# Catalytic chain length at constant acid and its two ceilings

## Statement

During a post-exposure bake, an acid of constant number density $H>0$ removes protecting groups from a polymer. The density of protected sites is $M_0>0$ when the bake starts at $t=0$. Deprotection is first order in the remaining sites and first order in acid, with rate constant $k>0$. The catalytic chain length $N(t)$ is the mean number of deprotection events per acid molecule up to time $t$. It is

$$N(t)=\frac{M_0}{H}\left(1-e^{-kHt}\right). \tag{1}$$

For every $t>0$ it lies below two ceilings,

$$N(t)<\min\left(N_{\rm kin},\,N_{\rm site}\right),\qquad N_{\rm kin}=kM_0t,\qquad N_{\rm site}=\frac{M_0}{H}. \tag{2}$$

The kinetic ceiling $N_{\rm kin}$ counts the turnovers of an acid that works for the whole time among undepleted sites. The site ceiling $N_{\rm site}$ counts the sites available to each acid. The smaller ceiling also fixes $N$ from below:

$$\left(1-\frac1e\right)\min\left(N_{\rm kin},N_{\rm site}\right)\le N(t). \tag{3}$$

At high acid loading, where $kHt>1$, the site ceiling is the smaller one. The number of further deprotections gained per added acid is then less than the mean $N$, by a factor derived below.

## Premises and conventions

1. **Catalysis.** One event turns one protected site into one deprotected site and returns the acid. No other process creates or removes protected sites.
2. **Constant acid.** Acid is neither generated nor lost during the bake. Its density $H$ is uniform, except in the section on uneven acid.
3. **Rate law.** The number of events per unit volume and unit time is $kHM$, where $M(t)$ is the density of protected sites still present. This law uses local mean densities.
4. **Constant conditions.** The film volume is fixed, the sites are initially uniform, and $k$ is constant, except in the section on a temperature ramp.

All densities are numbers per unit volume, so $k$ has the unit of volume per time. The product

$$x=kHt$$

is dimensionless and is called the acid exposure of a site. Since $N$ is a mean, it need not be an integer.

## Proof of the chain length

By premises 1 and 3, each event lowers the number of protected sites by one, so

$$\frac{dM}{dt}=-kHM,\qquad M(0)=M_0. \tag{4}$$

Multiply $M$ by $e^{kHt}$ and differentiate. Because $k$ and $H$ are constant,

$$\frac{d}{dt}\left(Me^{kHt}\right)=e^{kHt}\left(\frac{dM}{dt}+kHM\right)=0 .$$

The product therefore keeps its initial value $M_0$, and

$$M(t)=M_0e^{-kHt}. \tag{5}$$

In a film volume $V$, the number of events up to time $t$ equals the number of sites lost, $V(M_0-M)$. The number of acid molecules is $VH$. Their ratio is

$$N(t)=\frac{V(M_0-M(t))}{VH}=\frac{M_0-M(t)}{H}.$$

Inserting (5) gives (1).

The same result follows from the turnover rate of one acid. Dividing the event rate $kHM$ by the acid density $H$ gives $kM$ events per acid and unit time. Hence

$$N(t)=\int_0^t kM(t')\,dt'
=kM_0\int_0^t e^{-kHt'}\,dt'
=\frac{M_0}{H}\left(1-e^{-kHt}\right).$$

This form shows how acids affect one another: each acid's turnover rate falls because all acids draw on the same stock of sites.

## Proof of the two ceilings

For $x>0$, write

$$1-e^{-x}=\int_0^x e^{-u}\,du.$$

The integrand is less than 1 for $u>0$, so the integral is less than $x$. Also $e^{-x}>0$, so the left side is less than 1. Together,

$$1-e^{-x}<\min(x,1). \tag{6}$$

Multiplication by $M_0/H$ gives (2), because

$$\frac{M_0}{H}\,x=\frac{M_0}{H}\,kHt=kM_0t .$$

At $t=0$, both $N$ and the kinetic ceiling are zero.

The ratio of the ceilings is

$$\frac{N_{\rm kin}}{N_{\rm site}}=kHt=x.$$

Thus the kinetic ceiling is the smaller one for $x<1$, and the site ceiling is the smaller one for $x>1$. They cross at $x=1$. For a fixed acid density this happens at the time

$$t_c=\frac{1}{kH},$$

and for a fixed bake time at the acid density

$$H_c=\frac{1}{kt}. \tag{7}$$

Neither crossover value contains $M_0$. A larger initial site density raises both ceilings by the same factor.

## How close the chain length comes to its ceilings

### The lower bound

Divide $N$ by the smaller ceiling and call the result $r(x)$:

$$r(x)=\frac{1-e^{-x}}{\min(x,1)}.$$

For $0<x\le1$,

$$r(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xs}\,ds .$$

The integrand decreases with $x$ for every $s>0$, so $r$ decreases up to $x=1$. For $x\ge1$, $r(x)=1-e^{-x}$ increases. The minimum is therefore at the crossover, where

$$r(1)=1-\frac1e .$$

This proves (3). Numerically, the chain length is at least 0.632 times the smaller ceiling.

### The two limits

From $e^x\ge1+x$ it follows that $e^{-x}\le1/(1+x)$, and hence

$$1-e^{-x}\ge\frac{x}{1+x}.$$

Multiplying by $M_0/H$ and dividing numerator and denominator by $x$ yields

$$N\ge\frac{1}{1/N_{\rm kin}+1/N_{\rm site}}. \tag{8}$$

Division of (8) by each ceiling gives

$$\frac{N}{N_{\rm kin}}\ge\frac{1}{1+x},\qquad
\frac{N}{N_{\rm site}}\ge\frac{x}{1+x}.$$

The first bound tends to 1 as $x\to0$, and the second tends to 1 as $x\to\infty$. Since (2) keeps both ratios below 1, the chain length approaches the kinetic ceiling at small acid exposure and the site ceiling at large acid exposure. Neither ceiling can be replaced by a smaller constant multiple of itself that holds for all $x$.

### Time to reach a chosen fraction

Let $f$ be a fraction between 0 and 1. The condition $N=fM_0/H$ reads $1-e^{-kHt_f}=f$. Taking the logarithm of $e^{-kHt_f}=1-f$ gives

$$t_f=\frac{1}{kH}\ln\frac{1}{1-f}. \tag{9}$$

The same $f$ is the fraction of sites deprotected, since $(M_0-M)/M_0=1-e^{-kHt}$.

## What added acid gains

The density of deprotected sites is

$$C=HN=M_0\left(1-e^{-kHt}\right).$$

At fixed bake time, its derivative with respect to acid density is the marginal gain

$$G=\frac{\partial C}{\partial H}=kM_0t\,e^{-kHt}. \tag{10}$$

This is the increase in deprotected sites per added acid, for a small uniform increase of acid that is present from the start of the bake. Its ratio to the chain length is

$$\frac{G}{N}=\frac{xe^{-x}}{1-e^{-x}}=\frac{x}{e^x-1}. \tag{11}$$

Since $e^x-1>x$ for $x>0$, this ratio lies between 0 and 1. An added acid thus gains fewer deprotections than the mean number $N$ already credited to each acid. The added acid performs turnovers of its own, but it also takes sites that the other acids would have used.

The logarithmic slope of $N$ follows from $N=C/H$:

$$\frac{\partial\ln N}{\partial\ln H}
=\frac{H}{C}\frac{\partial C}{\partial H}-1
=\frac{G}{N}-1
=\frac{x}{e^x-1}-1. \tag{12}$$

The slope is negative, so $N$ falls as acid is added, while (10) shows that $C$ rises. For $x>0$, the exponential series gives $e^x-1>x^2/2$, so $x/(e^x-1)<2/x$. The slope consequently tends to $-1$ as $x\to\infty$. In that limit $N$ varies as $1/H$, which is the site ceiling.

## Uneven acid

Now let the acid density be a fixed function of position, $H(\mathbf r)\ge0$, with volume average $\bar H>0$. The acid does not move, the initial sites are uniform, and the rate law holds at each point. Angle brackets denote the average over the film volume. Equation (5) applies at each point, so the mean number of turnovers per acid in the whole film is

$$\bar N=\frac{M_0}{\bar H}\left(1-\left\langle e^{-kHt}\right\rangle\right). \tag{13}$$

Set $u=kHt$ and $\bar u=k\bar Ht$. The inequality $e^y\ge1+y$ with $y=\bar u-u$ gives

$$e^{-u}=e^{-\bar u}e^{\bar u-u}\ge e^{-\bar u}(1+\bar u-u).$$

The average of $\bar u-u$ is zero, hence $\langle e^{-u}\rangle\ge e^{-\bar u}$. It follows that

$$\bar N\le\frac{M_0}{\bar H}\left(1-e^{-k\bar Ht}\right)
<\min\left(kM_0t,\frac{M_0}{\bar H}\right)$$

for $t>0$. Both ceilings survive with $\bar H$ in place of $H$, and unevenness cannot raise the chain length at a given mean acid density.

For two regions of equal volume with acid densities $(1+\delta)\bar H$ and $(1-\delta)\bar H$, where $0\le\delta\le1$, the average in (13) is

$$\frac{e^{-\bar u(1+\delta)}+e^{-\bar u(1-\delta)}}{2}=e^{-\bar u}\cosh(\delta\bar u),$$

and therefore

$$\bar N=\frac{M_0}{\bar H}\left[1-e^{-\bar u}\cosh(\delta\bar u)\right]. \tag{14}$$

## Temperature ramp

Return to uniform acid, and let the rate constant be a positive continuous function $k(t)$, set by the temperature history. Define

$$K(t)=\int_0^t k(t')\,dt'.$$

Then $dK/dt=k(t)$, and the factor $e^{HK(t)}$ replaces $e^{kHt}$ in the proof of (5):

$$\frac{d}{dt}\left(Me^{HK}\right)=e^{HK}\left(\frac{dM}{dt}+k(t)HM\right)=0.$$

Hence $M=M_0e^{-HK}$ and

$$N(t)=\frac{M_0}{H}\left(1-e^{-HK(t)}\right)
<\min\left(M_0K(t),\frac{M_0}{H}\right)\qquad(t>0).$$

The temperature history enters through the single number $K(t)$. It changes the kinetic ceiling and leaves the site ceiling unchanged.

## Numerical illustration: an EUV resist with high acid loading

Consider a model EUV resist with an assumed initial protected-site density $M_0=$ 1.8 $\mathrm{nm^{-3}}$, an assumed acid density $H=$ 0.2 $\mathrm{nm^{-3}}$ after exposure, and an assumed rate constant $k=$ 0.25 $\mathrm{nm^3\,s^{-1}}$. The bake lasts 60 s at constant temperature. The results belong to this model.

The acid exposure of a site is $x=kHt=$ 3.00. The ceilings are

- kinetic: $kM_0t=$ 27.0 turnovers per acid;
- site exhaustion: $M_0/H=$ 9.00 turnovers per acid.

The site ceiling is the smaller one. Equation (1) gives

$N=$ 9.00 × (1 − 0.0498) = 8.55 turnovers per acid.

The remaining site density is 0.0896 $\mathrm{nm^{-3}}$. By (9), a fraction 0.9 of the site ceiling is reached after 46.1 s, before the bake ends.

The next table keeps $M_0$, $k$ and the bake time, and varies the acid density. Its first row uses an assumed low loading, the second the crossover density from (7), the third the loading above, and the fourth twice that loading.

| $H$ ($\mathrm{nm^{-3}}$) | $kHt$ | $kM_0t$ | $M_0/H$ | $N$ | Fraction deprotected |
|---:|---:|---:|---:|---:|---:|
| 0.0200 | 0.300 | 27.0 | 90.0 | 23.3 | 0.259 |
| 0.0667 | 1.00 | 27.0 | 27.0 | 17.1 | 0.632 |
| 0.200 | 3.00 | 27.0 | 9.00 | 8.55 | 0.950 |
| 0.400 | 6.00 | 27.0 | 4.50 | 4.49 | 0.998 |

Doubling the acid from the third row to the fourth multiplies the chain length by 0.525, but the density of deprotected sites by 1.050. At the third row, the marginal gain (10) is $G=$ 1.34 deprotections per added acid, compared with the mean of 8.55.

The acid density $H$ is varied in the figure, with $M_0=$ 1.8 $\mathrm{nm^{-3}}$, $k=$ 0.25 $\mathrm{nm^3\,s^{-1}}$ and a bake time of 60 s held fixed. The chain length follows the kinetic ceiling at low loading and the site ceiling at high loading. Its ratio to the smaller ceiling is lowest where the two cross, at $H_c=$ 0.0667 $\mathrm{nm^{-3}}$.

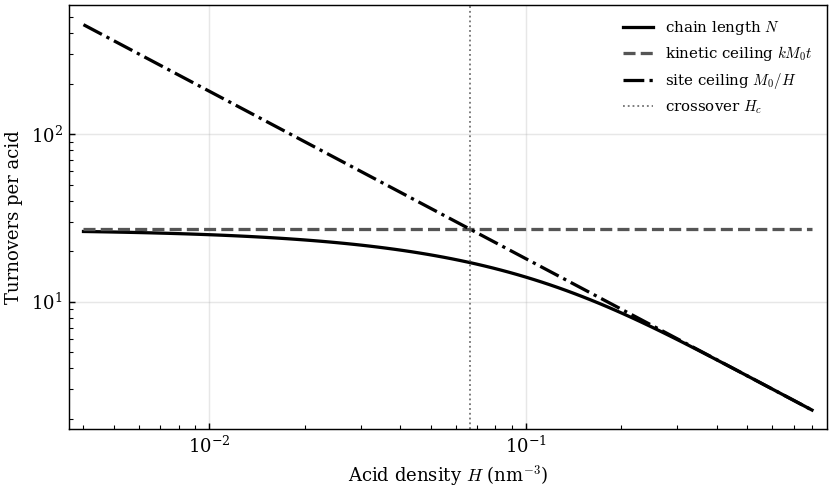

If the acid of the third row is instead fixed in two regions of equal volume, with an assumed contrast $\delta=$ 0.5, equation (14) gives $\bar N=$ 7.95. The mean acid density and both ceilings are unchanged, while the chain length is lower because the acid-rich region exhausts its sites sooner than the acid-poor region.